# Gate–semiconductor work-function difference and the flat-band voltage

**Student:** A gate stack has a charge-free oxide and I apply no voltage. Why shouldn't the semiconductor bands be flat?

**Lecturer:** Because zero voltage means equal Fermi levels, while flat bands require equal electrostatic potentials. The work-function difference separates the two conditions. Let me fix the premises first.

1. The semiconductor is uniformly doped, its dopants are fully ionised, and Boltzmann statistics hold in its neutral bulk. The intrinsic density $n_i$ is much smaller than the doping.
2. No current crosses the oxide, and the back contact is ohmic. The gate and the semiconductor each have a flat Fermi level, $E_{F,M}$ and $E_{F,S}$.
3. There is no charge in the oxide or at its interface with the semiconductor, and no dipole layer at either interface.

The elementary charge is $q>0$. Potentials, work functions $\phi$ and the electron affinity $\chi$ are in volts; energies $E$ are electron energies. The gate voltage $V_G$ is measured relative to the back contact, so

$$E_{F,S}-E_{F,M}=qV_G .$$

**Student:** So a positive gate voltage lowers the gate's Fermi level. Where do the work functions enter?

**Lecturer:** Through the local vacuum level $E_0(x)$. It follows the electrostatic potential $\psi(x)$:

$$E_0(x)=\text{const}-q\psi(x).$$

Without dipole layers it is continuous through the stack. The material quantities are distances from it:

$$E_0(\text{gate})=E_{F,M}+q\phi_M,\qquad E_0(\text{bulk})=E_{F,S}+q\phi_S .$$

Subtract the first from the second:

$$E_0(\text{bulk})-E_0(\text{gate})=qV_G-q(\phi_M-\phi_S).$$

The left side also equals $q[\psi(\text{gate})-\psi(\text{bulk})]$. Split that potential difference into the oxide drop $V_{ox}=\psi(\text{gate})-\psi(\text{surface})$ and the band bending $\psi_s=\psi(\text{surface})-\psi(\text{bulk})$. With $\phi_{MS}=\phi_M-\phi_S$,

$$V_G=\phi_{MS}+V_{ox}+\psi_s .$$

**Student:** The oxide has an electron affinity too. Why has it disappeared?

**Lecturer:** It never entered. We compared $E_0$ at the two ends, and between them $E_0$ changes through $\psi$ alone. The oxide affinity places the oxide's conduction band below $E_0$, but that band edge is not part of the sum.

**Student:** Then flat band gives $\psi_s=0$. You still have to get rid of $V_{ox}$.

**Lecturer:** Flat band means that $\psi$ is uniform throughout the semiconductor, so the field at its surface is zero. By Gauss's law, an interface without charge passes zero displacement into the oxide. An oxide without charge keeps it at zero up to the gate. Hence $V_{ox}=0$, and

$$V_{FB}=\phi_{MS}.$$

At $V_G=0$, by contrast, $V_{ox}+\psi_s=-\phi_{MS}$. If $\phi_{MS}\neq0$, a potential difference remains across the stack. The charges that support it sit on the gate and in the semiconductor, which premise 3 permits.

## The semiconductor's work function

**Student:** For a metal I can look up $\phi_M$. But $\phi_S$ must depend on doping.

**Lecturer:** It does, through the Fermi level. In the bulk, $E_0=E_c+q\chi$, so

$$\phi_S=\chi+\frac{E_c-E_{F,S}}{q}.$$

Insert the intrinsic level $E_i$, the Fermi level at which $n=p$, and define $\phi_F=(E_i-E_{F,S})/q$ in the bulk:

$$\phi_S=\chi+\frac{E_c-E_i}{q}+\phi_F .$$

**Student:** Is $E_i$ simply the middle of the gap?

**Lecturer:** Let the statistics decide. With effective densities of states $N_c$ and $N_v$,

$$n=N_c e^{-(E_c-E_F)/kT},\qquad p=N_v e^{-(E_F-E_v)/kT}.$$

Setting $n=p$ at $E_F=E_i$, taking the logarithm and using $E_g=E_c-E_v$ gives

$$E_c-E_i=\frac{E_g}{2}+\frac{kT}{2}\ln\frac{N_c}{N_v}.$$

So $E_i$ is at midgap when $N_c=N_v$. Putting this level back into $n$ gives

$$n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}.$$

Dividing $n$ and $p$ by their values at $E_i$ then gives

$$n=n_i e^{-q\phi_F/kT},\qquad p=n_i e^{q\phi_F/kT}.$$

**Student:** Those exponentials fix $\phi_F$ once I know $n$. But you can't just declare that $n$ equals the donor density.

**Lecturer:** Use neutrality. For net donor density $N_d$, $n-p=N_d$ and $np=n_i^2$, so $n-n_i^2/n=N_d$. The positive root is

$$n=\frac{N_d}{2}+\sqrt{\frac{N_d^2}{4}+n_i^2}.$$

As $n_i/N_d\to0$, $n/N_d\to1$. For $n_i\ll N_d$ we therefore set $n=N_d$ and obtain

$$\phi_F=-\frac{kT}{q}\ln\frac{N_d}{n_i}\qquad\text{(n-type)}.$$

For net acceptor density $N_a$, exchange the roles of $n$ and $p$:

$$\phi_F=+\frac{kT}{q}\ln\frac{N_a}{n_i}\qquad\text{(p-type)}.$$

The signs match the definition: donors put $E_F$ above $E_i$, acceptors put it below. Collecting terms,

$$\boxed{\phi_{MS}=\phi_M-\left[\chi+\frac{E_c-E_i}{q}+\phi_F\right]}$$

**Student:** What if the gate is polysilicon rather than a metal?

**Lecturer:** The vacuum-level argument needs the gate's Fermi level and nothing else about its bands. Take a silicon substrate, and model the gate with the same $\chi$ and $E_g$. Put the gate's Fermi level at a band edge, and neglect any band bending inside the gate. An n⁺ gate has $\phi_M=\chi$; a p⁺ gate has $\phi_M=\chi+E_g/q$. If also $N_c=N_v$, then $E_c-E_i=E_g/2$ and

$$\phi_{MS}^{n^+}=-\frac{E_g}{2q}-\phi_F,\qquad \phi_{MS}^{p^+}=+\frac{E_g}{2q}-\phi_F .$$

Here $\phi_F$ belongs to the substrate and keeps its sign.

## A nickel gate on n-type 4H-SiC

**Student:** Let's try nickel on n-type 4H-SiC with 10¹⁶ donors per cm³, at 300 K.

**Lecturer:** The compiled work function of polycrystalline nickel is 5.02 eV (Tran 2019), and the compiled gap of 4H-SiC is 3.26 eV (Deguchi 2016). Neither listing states a temperature; the model uses both values at 300 K. For the remaining inputs I assume $\chi$ = 3.5 V, $N_c$ = 2 × 10¹⁹ cm⁻³ and $N_v$ = 3 × 10¹⁹ cm⁻³. The outcome therefore belongs to this model stack.

The steps are:

- Intrinsic density: $n_i$ = 1.01 × 10⁻⁸ cm⁻³
- Intrinsic level: $E_c-E_i$ = 1.6248 eV
- Bulk potential: $\phi_F$ = -1.4283 V
- Semiconductor work function: $\phi_S$ = 3.6965 V

**Student:** Wait. That $n_i$ is less than one electron per cubic centimetre. How can I trust a result built on it?

**Lecturer:** It cancels. Substitute $n_i$ and $E_c-E_i$ into the n-type formula:

$$\frac{E_c-E_i}{q}-\frac{kT}{q}\ln\frac{N_d}{n_i}=\frac{kT}{q}\ln\frac{N_c}{N_d}.$$

Both the gap and $N_v$ drop out, leaving

$$\phi_{MS}=\phi_M-\chi-\frac{kT}{q}\ln\frac{N_c}{N_d}\qquad\text{(n-type)}.$$

The intrinsic level is a reference point that we step down to and back up from.

**Student:** And the Boltzmann premise?

**Lecturer:** Here $(E_c-E_F)/kT$ = 7.60, so $e^{-(E_c-E_F)/kT}$ = 5.00 × 10⁻⁴, which is much smaller than one. The Fermi level is farther still from the valence band. The premise is consistent with the result.

**Student:** Then raising the doping tenfold should change $\phi_{MS}$ by a logarithm.

**Lecturer:** Yes. It raises $\phi_{MS}$ by $(kT/q)\ln 10$ = 59.5 mV, because the Fermi level moves towards $E_c$ and $\phi_S$ falls. The assumed affinity acts more directly: any increase in $\chi$ lowers $\phi_{MS}$ by the same amount.

A tenfold change in doping shifts $\phi_{MS}$ by less than a change of 0.1 V in the affinity does. The figure plots $\phi_{MS}$ against $N_d$ for the assumed $\chi$ and for values 0.1 V below and above it, with the nickel work function, $N_c$ and $T$ = 300 K held fixed. The lines rise in parallel on the logarithmic doping axis, and the one with the largest affinity lies lowest.

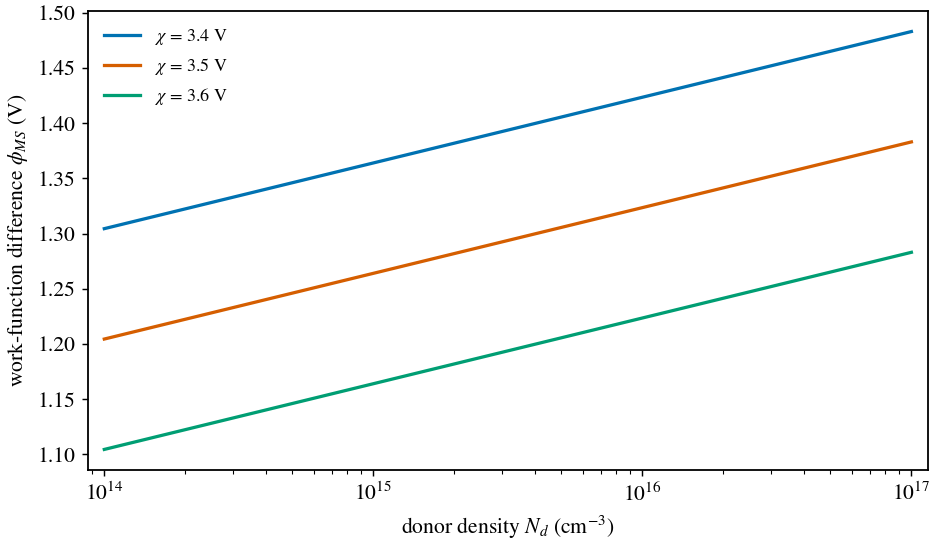

**Student:** So, for the original doping, I subtract 3.6965 V from 5.02 V.

**Lecturer:** That gives

$\phi_{MS}=V_{FB}$ = **+1.32 V**.

The model's nickel gate must be held at this positive voltage relative to the back contact to flatten the 4H-SiC bands.